\section*{Levels and site spins of a Ni$_4$O$_4$ cubane without diagonalising the full matrix}

\subsection*{Question}

I am working on a spin model of a Ni$_4$O$_4$ cubane. The four Ni ions sit on alternate corners of a cube, each carries spin 1, and there are two exchange constants: $J'$ for the Ni pairs on two opposite faces, $J$ for the pairs on the other four faces. Written in the product basis, the Hamiltonian is a matrix of dimension $3^4$.

For three spins with
\begin{equation}
H=-2J\,\mathbf S_1\cdot(\mathbf S_2+\mathbf S_3)-2J'\,\mathbf S_2\cdot\mathbf S_3
\label{trimer}
\end{equation}
I was told to couple spins 2 and 3 first, then add spin 1. The energies are then supposed to follow from quantum numbers alone, and the spin of each site is supposed to be a fixed fraction of the total spin. Why does this work? Does it carry over to the cubane, and which levels and site spins come out?

\subsection*{Answer}

It works because the Hamiltonian is a sum of squares of partial spins that all commute. The cubane with your two constants has the same property. I first derive the energies, then the site fractions, and then apply both to the cubane.

\paragraph{Premises and conventions.} Spin operators are dimensionless (spin angular momentum divided by $\hbar$), so $J$ and $J'$ are energies. They obey
\begin{equation}
[S_i^a,S_j^b]=i\,\delta_{ij}\sum_c\varepsilon_{abc}S_i^c,\qquad \mathbf S_i^2=S_i(S_i+1).
\label{comm}
\end{equation}
The Hamiltonian contains isotropic bilinear exchange and nothing else: no field, no anisotropy. With the prefactor $-2J$, a positive constant favours parallel spins.

\paragraph{Step 1: products become squares.} Define $\mathbf S_{23}=\mathbf S_2+\mathbf S_3$ and $\mathbf S=\mathbf S_1+\mathbf S_{23}$. Operators on different sites commute, so squaring these sums gives
\begin{equation}
2\,\mathbf S_2\cdot\mathbf S_3=\mathbf S_{23}^2-\mathbf S_2^2-\mathbf S_3^2,\qquad
2\,\mathbf S_1\cdot\mathbf S_{23}=\mathbf S^2-\mathbf S_1^2-\mathbf S_{23}^2 .
\end{equation}
Inserting both into \eqref{trimer} yields
\begin{equation}
H=-J\,(\mathbf S^2-\mathbf S_1^2-\mathbf S_{23}^2)-J'\,(\mathbf S_{23}^2-\mathbf S_2^2-\mathbf S_3^2).
\label{squares}
\end{equation}

\paragraph{Step 2: the squares commute.} Let $\mathbf S_G$ be the sum of the spins in a group $G$ of sites. Take two groups $G$ and $K$.

If they are disjoint, $\mathbf S_G^2$ and $\mathbf S_K^2$ act on different sites and commute.

If $G$ lies inside $K$, write $S_K^a=S_G^a+S_{K\setminus G}^a$. The first term commutes with $\mathbf S_G^2$, because the square of an angular momentum commutes with its own components. The second term acts on other sites. Therefore
\begin{equation}
[S_K^a,\mathbf S_G^2]=0\quad\text{for each }a,\qquad\text{hence}\qquad[\mathbf S_K^2,\mathbf S_G^2]=0 .
\end{equation}
So a set of groups in which any two are nested or disjoint gives squares that commute with one another. They also commute with the total $S^z$, by the same argument with $K$ equal to the whole cluster.

Groups that overlap without being nested behave differently. For the pairs 12 and 23, relation \eqref{comm} gives
\begin{equation}
[\mathbf S_{12}^2,\mathbf S_{23}^2]=4\,[\mathbf S_1\cdot\mathbf S_2,\mathbf S_2\cdot\mathbf S_3]=-4i\,\mathbf S_1\cdot(\mathbf S_2\times\mathbf S_3),
\label{overlap}
\end{equation}
which is not the zero operator for nonzero spins. The two pair spins then cannot both label a complete set of states. This is why the placement of the exchange constants matters, and not just their number.

\paragraph{Step 3: the energies.} By the theorem on addition of angular momenta, the product space of spins $S_2$ and $S_3$ splits into multiplets with
\begin{equation}
S_{23}=|S_2-S_3|,\,|S_2-S_3|+1,\ldots,S_2+S_3,
\end{equation}
each occurring once. Adding $S_1$ to a given $S_{23}$ produces
\begin{equation}
S=|S_1-S_{23}|,\,|S_1-S_{23}|+1,\ldots,S_1+S_{23},
\end{equation}
again once each. The states $|S_{23},S,M\rangle$ with $M=-S,\ldots,S$ thus form a complete orthonormal basis. Each of them is an eigenstate of every square in \eqref{squares}, so the energy is read off:
\begin{equation}
E=-J\,[S(S+1)-S_{23}(S_{23}+1)]-J'S_{23}(S_{23}+1)+E_0,
\label{Etrimer}
\end{equation}
\begin{equation}
E_0=J\,S_1(S_1+1)+J'\,[S_2(S_2+1)+S_3(S_3+1)].
\end{equation}
The constant $E_0$ is the same for all levels.

\paragraph{Step 4: a vector operator inside one multiplet.} For the site spins we need the matrix elements of $\mathbf S_1$ between the $2S+1$ states of one multiplet. Let $P$ project on that multiplet. The components of $\mathbf S$ map the multiplet into itself, so $P$ commutes with them.

From \eqref{comm}, $\mathbf V=\mathbf S_1$ satisfies
\begin{equation}
[S^a,V^b]=i\sum_c\varepsilon_{abc}V^c ,
\label{vector}
\end{equation}
since only the part $S_1^a$ of $S^a$ fails to commute with $S_1^b$. Because $P$ commutes with $S^a$, the projected operator $\mathbf v=P\mathbf VP$ satisfies the same relation. With $v^\pm=v^x\pm iv^y$ and $S^\pm=S^x\pm iS^y$, it gives
\begin{equation}
[S^z,v^+]=v^+,\quad[S^+,v^+]=0,\quad[S^-,v^+]=-2v^z,\quad[S^-,v^z]=v^- .
\label{ladder}
\end{equation}

The first relation says that $v^+$ raises $M$ by one. We can therefore write, for $M<S$,
\begin{equation}
v^+|M\rangle=a_M|M+1\rangle,\qquad S^+|M\rangle=s_M|M+1\rangle,\qquad s_M\neq0 .
\end{equation}
Apply the second relation to $|M\rangle$ with $M\le S-2$:
\begin{equation}
s_{M+1}a_M=a_{M+1}s_M\quad\Longrightarrow\quad\frac{a_M}{s_M}=\frac{a_{M+1}}{s_{M+1}} .
\end{equation}
The ratio is the same for all $M$; call it $c$. Then $v^+=cS^+$ within the multiplet. The third relation turns this into $v^z=cS^z$, because $[S^-,S^+]=-2S^z$. The fourth then gives $v^-=cS^-$. Altogether
\begin{equation}
P\,\mathbf S_1P=c_1\,P\,\mathbf S\,P\qquad(S>0),
\label{proj}
\end{equation}
and in particular $\langle\mathbf S_1\rangle=c_1\langle\mathbf S\rangle$ for any state of the multiplet. For $S=0$ there is a single state; $v^+$ has nothing to raise it to, so $v^+=0$, and \eqref{ladder} makes all of $\mathbf v$ vanish. The site spin is then zero and no fraction is defined.

\paragraph{Step 5: the fraction.} Multiply \eqref{proj} by $\mathbf S$ as a scalar product. Since $\mathbf S$ does not lead out of the multiplet,
\begin{equation}
P\,(\mathbf S_1\cdot\mathbf S)\,P=c_1\,S(S+1)\,P .
\label{dot}
\end{equation}
The left side is also known from quantum numbers. Square $\mathbf S_{23}=\mathbf S-\mathbf S_1$; equal components of $\mathbf S_1$ and $\mathbf S$ commute, so
\begin{equation}
2\,\mathbf S_1\cdot\mathbf S=\mathbf S^2+\mathbf S_1^2-\mathbf S_{23}^2 .
\end{equation}
Each square is a number in the multiplet. Comparison with \eqref{dot} gives
\begin{equation}
c_1=\frac{S(S+1)+S_1(S_1+1)-S_{23}(S_{23}+1)}{2S(S+1)} .
\label{c1}
\end{equation}

\paragraph{Step 6: groups and the sites within them.} In Steps 4 and 5, $\mathbf S_1$ may be replaced by the spin $\mathbf A$ of any group, and $\mathbf S_{23}$ by the spin $\mathbf B$ of the remaining sites, provided the multiplet has definite quantum numbers $A$ and $B$. Then
\begin{equation}
c_A=\frac{S(S+1)+A(A+1)-B(B+1)}{2S(S+1)},\qquad c_A+c_B=1 .
\label{cA}
\end{equation}

For a site inside the group, project twice. Suppose the group is a pair of equal spins $S_1=S_2$ coupled to $A>0$. Formula \eqref{cA}, applied to the pair as if it were the whole cluster, gives the fraction
\begin{equation}
\frac{A(A+1)+S_1(S_1+1)-S_2(S_2+1)}{2A(A+1)}=\frac12 .
\end{equation}
Let $P_A$ project on the states with pair spin $A$. A multiplet of the whole cluster with that $A$ lies inside this space, so $P=PP_A=P_AP$ and
\begin{equation}
P\,\mathbf S_1P=P\,(P_A\mathbf S_1P_A)\,P=\tfrac12\,P\,\mathbf A\,P=\tfrac12\,c_A\,P\,\mathbf S\,P .
\label{site}
\end{equation}
For $A=0$ the site spin vanishes by Step 4. Formula \eqref{site} agrees, since $A=0$ forces $S=B$ and hence $c_A=0$.

\paragraph{Step 7: the cubane.} The four Ni ions on alternate corners form six pairs, one on each face of the cube. Two opposite faces share no corner, so their pairs are disjoint; number the ions so that these pairs are 12 and 34. Your Hamiltonian is
\begin{equation}
H=-2J\,(\mathbf S_1+\mathbf S_2)\cdot(\mathbf S_3+\mathbf S_4)-2J'\,(\mathbf S_1\cdot\mathbf S_2+\mathbf S_3\cdot\mathbf S_4).
\end{equation}
Set $\mathbf A=\mathbf S_1+\mathbf S_2$, $\mathbf B=\mathbf S_3+\mathbf S_4$ and $\mathbf S=\mathbf A+\mathbf B$. The groups 12 and 34 are disjoint and both lie inside the whole cluster, so Step 2 applies. With $\mathbf S_i^2=2$ for each ion, the identities of Step 1 give
\begin{equation}
E=-J\,[S(S+1)-A(A+1)-B(B+1)]-J'\,[A(A+1)+B(B+1)-8],
\label{Ecub}
\end{equation}
where $A$ and $B$ each take the values 0, 1, 2 and $S$ runs from $|A-B|$ to $A+B$ in steps of one. If the two $J'$ faces were adjacent, their pairs would share an ion and \eqref{overlap} would rule out this labelling.

For parallel coupling of the pair spins, $S=A+B$, the first bracket equals $2AB$. Two such levels matter below: $(A,B,S)=(2,2,4)$ and $(2,1,3)$. Their separation is
\begin{equation}
E(2,1,3)-E(2,2,4)=4\,(J+J').
\label{gap}
\end{equation}

\paragraph{Numerical illustration.} Take the assumed model values $J=0.8$ meV and $J'=-0.3$ meV: parallel alignment is favoured between the pairs and antiparallel alignment within them. Equation \eqref{Ecub} gives the complete spectrum. The column $n$ counts the multiplets at each entry; it is 2 when $A\neq B$, because exchanging $A$ and $B$ leaves the energy unchanged.

\begin{center}
\begin{tabular}{cccc}
$(A,B)$ & $S$ & $n$ & $E$ (meV)\\
\hline
$(2,2)$ & 4 & 1 & $-5.2$\\
$(2,1)$ & 3 & 2 & $-3.2$\\
$(1,1)$ & 2 & 1 & $-2.8$\\
$(0,0)$ & 0 & 1 & $-2.4$\\
$(1,0)$ & 1 & 2 & $-1.8$\\
$(2,0)$ & 2 & 2 & $-0.6$\\
$(1,1)$ & 1 & 1 & $0.4$\\
$(2,2)$ & 3 & 1 & $1.2$\\
$(2,1)$ & 2 & 2 & $1.6$\\
$(1,1)$ & 0 & 1 & $2.0$\\
$(2,1)$ & 1 & 2 & $4.8$\\
$(2,2)$ & 2 & 1 & $6.0$\\
$(2,2)$ & 1 & 1 & $9.2$\\
$(2,2)$ & 0 & 1 & $10.8$
\end{tabular}
\end{center}

Two sums check the table. The number of states, $\sum n(2S+1)$, equals $3^4$. The weighted energy $\sum n(2S+1)E$ is zero, as it must be because the trace of each product $\mathbf S_i\cdot\mathbf S_j$ with $i\neq j$ vanishes.

The ground multiplet has $S=4$. The first excited level has $S=3$ and lies $2.0$ meV higher, in agreement with \eqref{gap}.

The ground multiplet jumps from $S=4$ straight to $S=0$ as $J'$ becomes more negative, while the $S=3$ and $S=2$ levels stay above the crossing. The plot follows the four lowest levels of the table as functions of $J'$, with $J=0.8$ meV held fixed. Equating the two lowest energies in \eqref{Ecub} puts the crossing at $J'=-2J/3=-0.533$ meV.

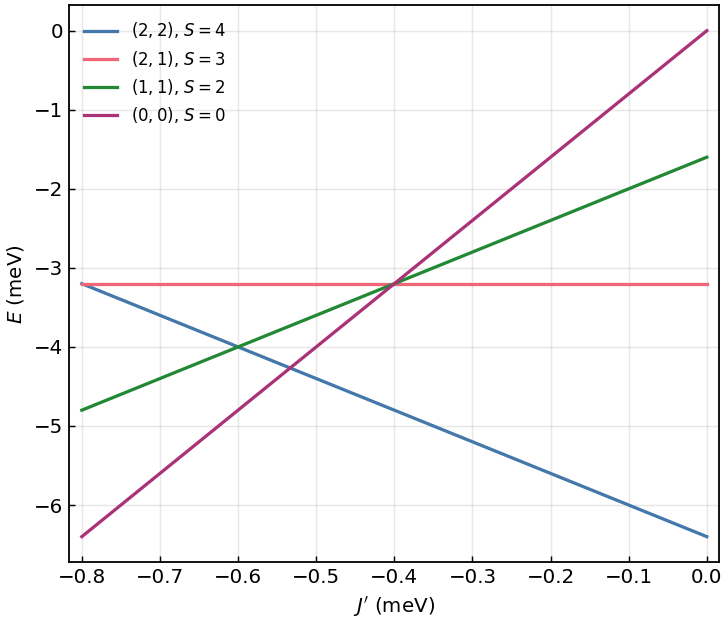

In the ground multiplet $A=B$, so $c_A=c_B=\tfrac12$ and each ion carries one quarter of the total spin. The multiplets with $(A,B)=(2,1)$ are less even. From \eqref{cA} and \eqref{site}, the fractions per ion are

\begin{center}
\begin{tabular}{cccc}
$S$ & $c_A$ & ions 1, 2 & ions 3, 4\\
\hline
3 & $2/3$ & $1/3$ & $1/6$\\
2 & $5/6$ & $5/12$ & $1/12$\\
1 & $3/2$ & $3/4$ & $-1/4$
\end{tabular}
\end{center}

In the state $S=M=1$, for example, $\langle S_1^z\rangle=\langle S_2^z\rangle=3/4$ and $\langle S_3^z\rangle=\langle S_4^z\rangle=-1/4$. Ions 3 and 4 point against the total spin, and the four values add up to 1.

These fractions belong to states with definite $A$ and $B$. The partner multiplet $(1,2)$ has the same energy and the two columns interchanged. Since $\mathbf S_1$ commutes with $\mathbf B^2$, it has no matrix elements between states of different $B$; likewise $\mathbf S_3$ has none between states of different $A$. In a superposition of the two partners with the same $S$ and $M$, the site fractions are therefore averages weighted with the two probabilities. Equal weights give $(c_A+c_B)/4=1/4$ on every ion.